## Peak loss of an interface-trap continuum

**Result and conventions.** Consider an n-type silicon surface under an oxide. Its interface traps have a density $D_{it}$ per area and energy that is uniform around the Fermi level $E_F$, and each trap holds at most one electron. The traps exchange electrons with the conduction band, whose electron density at the surface is $n_s$. With a capture coefficient $c_n$ common to all traps, the response time is $\tau=1/(c_n n_s)$, the mean time in which an empty trap captures an electron. The conductance $G$ per area of the trap branch then obeys

$$\frac{G}{\omega}=q^2D_{it}\,\frac{\ln(1+\omega^2\tau^2)}{2\omega\tau}.$$

This has a single maximum, 0.402 $q^2D_{it}$, at $\omega\tau=$ 1.98.

Here $q>0$ is the elementary charge and $\omega$ the angular frequency. Since $q/\text{eV}=1/\text{V}$, the factor $q^2D_{it}$ is numerically $q$ in coulombs times the number of traps per area and eV, and it is a capacitance per area. Phasors vary as $e^{+j\omega t}$. The trap branch connects the silicon surface to the silicon bulk; the oxide capacitance is in series with the surface node and is not part of $G$. For a surface potential of amplitude $\psi_1$, the mean power per area is $G\psi_1^2/2$. The energy lost per area and cycle is therefore $\pi(G/\omega)\psi_1^2$, so $G/\omega$ measures the loss per cycle.

**Rates used by both routes.** Let a trap at energy $E$ have the equilibrium occupancy

$$f=\frac{1}{1+e^{(E-E_F)/k_BT}},$$

with any degeneracy factor absorbed into $E$. An empty trap captures at the rate $1/\tau$ and a filled trap emits at the rate $e_n$. Detailed balance, $(1-f)/\tau=e_nf$, gives

$$e_n=\frac{1-f}{f\tau},\qquad \frac1\tau+e_n=\frac{1}{f\tau}.$$

Differentiating the occupancy gives $f(1-f)\,dE=-k_BT\,df$.

### Route 1: driven response in the frequency domain

Let a small surface potential $\psi_1e^{j\omega t}$ modulate the surface electron density. Boltzmann statistics give $n_1/n_s=q\psi_1/k_BT$. The emission rate depends on the trap energy relative to the band edge, which the potential does not change. The mean occupancy $F$ of a trap follows

$$\frac{dF}{dt}=c_n n(1-F)-e_nF,$$

where $n$ is the instantaneous surface electron density. To first order in $\psi_1$, with $F=f+f_1e^{j\omega t}$,

$$j\omega f_1=\frac{1-f}{\tau}\frac{q\psi_1}{k_BT}-\frac{f_1}{f\tau}.$$

Solving for $f_1$,

$$f_1=\frac{q\psi_1}{k_BT}\,\frac{f(1-f)}{1+j\omega\tau f}.$$

Electrons entering the traps from the bulk are a conventional current from the surface to the bulk, with density $j\omega qD_{it}\int f_1\,dE$. Division by $\psi_1$ gives the admittance per area. With $f$ as the integration variable,

$$Y=j\omega q^2D_{it}\int_0^1\frac{df}{1+j\omega\tau f}=\frac{q^2D_{it}}{\tau}\ln(1+j\omega\tau).$$

The real part of the logarithm is $\tfrac12\ln(1+\omega^2\tau^2)$. Hence $G=q^2D_{it}\ln(1+\omega^2\tau^2)/(2\tau)$, and division by $\omega$ gives the stated result.

**Maximum.** Put $x=\omega\tau$ and $g(x)=\ln(1+x^2)/(2x)$. Then

$$g'(x)=\frac{1}{2x^2}\left[\frac{2x^2}{1+x^2}-\ln(1+x^2)\right].$$

As a function of $u=x^2$, the bracket starts at zero and has the derivative $(1-u)/(1+u)^2$. It rises up to $u=1$, then falls without bound, and so has one positive zero. There $g'$ changes from positive to negative, which makes the zero the single maximum.

With $y=-2/(1+x^2)$ the condition becomes $ye^y=-2e^{-2}$. The root $y=-2$ belongs to $x=0$. The other root lies on the principal branch $W_0$ of the Lambert function:

$$x_m^2=-1-\frac{2}{W_0(-2e^{-2})}.$$

This gives $x_m=$ 1.98. Inserting the condition into $g$ gives $g(x_m)=x_m/(1+x_m^2)=$ 0.402.

### Route 2: equilibrium fluctuations in the time domain

Now apply no signal. Hold the surface potential and $n_s$ fixed, and let each trap switch at random between empty and filled with the rates above. A trap filled at time zero is filled at a later time $t$ with probability

$$P(t)=f+(1-f)e^{-t/(f\tau)}.$$

The covariance of its occupancy is $fP(t)-f^2=f(1-f)e^{-t/(f\tau)}$. For independent traps the covariances add. The trapped charge then has, per area, the autocovariance

$$C(t)=q^2D_{it}\int f(1-f)e^{-t/(f\tau)}\,dE=q^2D_{it}k_BT\int_0^1e^{-t/(f\tau)}\,df.$$

Substituting $v=1/f$ turns the last integral into $E_2(t/\tau)$, where $E_n(s)=\int_1^\infty e^{-vs}v^{-n}\,dv$.

The trap current is the time derivative of the trapped charge, so its spectrum is $\omega^2$ times the charge spectrum. With one-sided spectra per hertz, the charge spectrum is $4\int_0^\infty C(t)\cos\omega t\,dt$. Nyquist's theorem in its classical form sets the current spectrum equal to $4k_BTG$. Therefore

$$G=\frac{\omega^2}{k_BT}\int_0^\infty C(t)\cos\omega t\,dt
=q^2D_{it}\,\omega^2\tau\int_0^\infty E_2(s)\cos(xs)\,ds.$$

Integrate by parts twice, with $E_2'=-E_1$ and $E_1'=-e^{-s}/s$. Choose $\sin(xs)/x$ and then $(1-\cos xs)/x$ as the antiderivatives. The boundary terms vanish, the second because $s^2\ln s\to0$ as $s\to0$. This leaves

$$\int_0^\infty E_2(s)\cos(xs)\,ds=\frac{K(x)}{x^2},\qquad K(x)=\int_0^\infty\frac{1-\cos xs}{s}\,e^{-s}\,ds.$$

Differentiation under the integral gives $K'(x)=\int_0^\infty e^{-s}\sin(xs)\,ds=x/(1+x^2)$. With $K(0)=0$ it follows that $K=\tfrac12\ln(1+x^2)$. Hence $G=q^2D_{it}K(x)/\tau$, and

$$\frac{G}{\omega}=q^2D_{it}\frac{K(x)}{x}=q^2D_{it}\frac{\ln(1+x^2)}{2x}.$$

**Maximum.** The ratio $m(x)=K(x)/x$ is the mean of $K'$ over the interval from 0 to $x$, and $m'=(K'-m)/x$. Up to $x=1$ the slope $K'$ increases, so it exceeds its mean and $m$ rises. Beyond $x=1$ the slope decreases. At large $x$, $m$ behaves as $\ln x/x$ and exceeds $K'$, which behaves as $1/x$, so the two curves meet. Where they meet, $m'=0$ while $K'$ is falling. The difference $K'-m$ can therefore cross zero only downwards, and it does so once.

The maximum thus satisfies $K(x)/x=K'(x)$. Numerical solution gives $x=$ 1.98, and the height is $K'(x)=x/(1+x^2)=$ 0.402.

The mean $m$ lies below the slope $K'$ before the maximum of $m$ and above it afterwards. The figure shows both against $x=\omega\tau$, where $m$ is the loss $G/\omega$ in units of $q^2D_{it}$. The curves cross at the top of $m$, beyond the peak of $K'$, and $m$ then falls more slowly than $K'$.

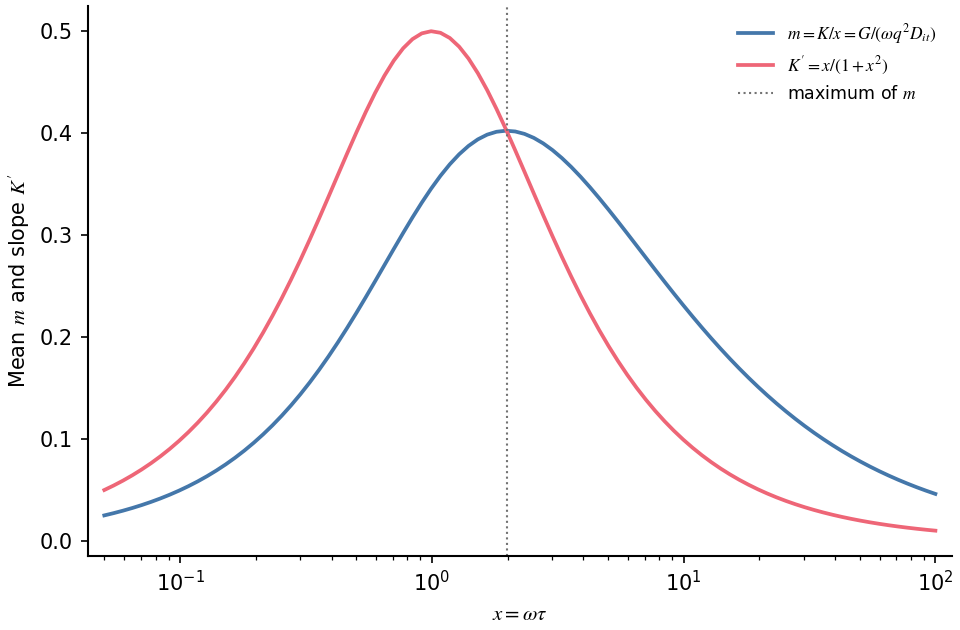

### Evaluation at low temperature

Take a model Al$_2$O$_3$ gate oxide on n-type silicon at 77 K and 10 kHz. Its assumed trap density is 10¹¹ cm$^{-2}$ eV$^{-1}$, and its assumed capture coefficient is 10⁻⁸ cm$^3$/s. These parameters give:

| Quantity at the peak | Model value |
|---|---:|
| Response time $\tau$ | 31.5 µs |
| Surface electron density $n_s$ | 3.17 × 10¹² cm$^{-3}$ |
| $G/\omega$ | 6.45 nF/cm$^2$ |
| $G$ | 0.405 mS/cm$^2$ |

At fixed frequency, a bias that moves the surface Fermi level a further 50 meV from the conduction band multiplies $\tau$ by $e^{\Delta E/k_BT}=$ 1870. The loss per cycle falls to 0.00551 of its peak value. This is the freeze-out at $\omega\tau\gg1$: the traps exchange too little charge within a cycle, and $G/\omega$ decays as $q^2D_{it}\ln(\omega\tau)/(\omega\tau)$. If instead the frequency rises at fixed $\tau$, $G/\omega$ decays in the same way, while $G$ itself grows logarithmically.

The integrand of Route 1 also locates the lossy traps. Those with occupancy below $f$ contribute the fraction $\ln(1+x^2f^2)/\ln(1+x^2)$ of the loss. At the peak, the central fraction 0.90 comes from energies between 19.6 meV below and 11.8 meV above $E_F$.

### What each route assumes

**Both routes** assume one-electron traps, exchange with the conduction band alone, and detailed balance. They take $D_{it}$ and $c_n$ as independent of energy, and $n_s$ as equal for all traps. They extend the energy integral to infinity on both sides, which requires band edges many $k_BT$ away from $E_F$.

**Route 1** further assumes a mean rate equation, Boltzmann statistics for the change of $n_s$ with potential, and a linear response. The last requires $\psi_1\ll k_BT/q$, which is 6.64 mV at the stated temperature. It needs no statement about noise or about correlations between traps.

**Route 2** further assumes thermal equilibrium, random switching without memory, statistically independent traps, and Nyquist's theorem. The classical form of the theorem requires $\hbar\omega\ll k_BT$; here $\hbar\omega/k_BT=$ 6.23 × 10⁻⁹. It does not use the relation between $n_s$ and surface potential, and it linearises no rate equation.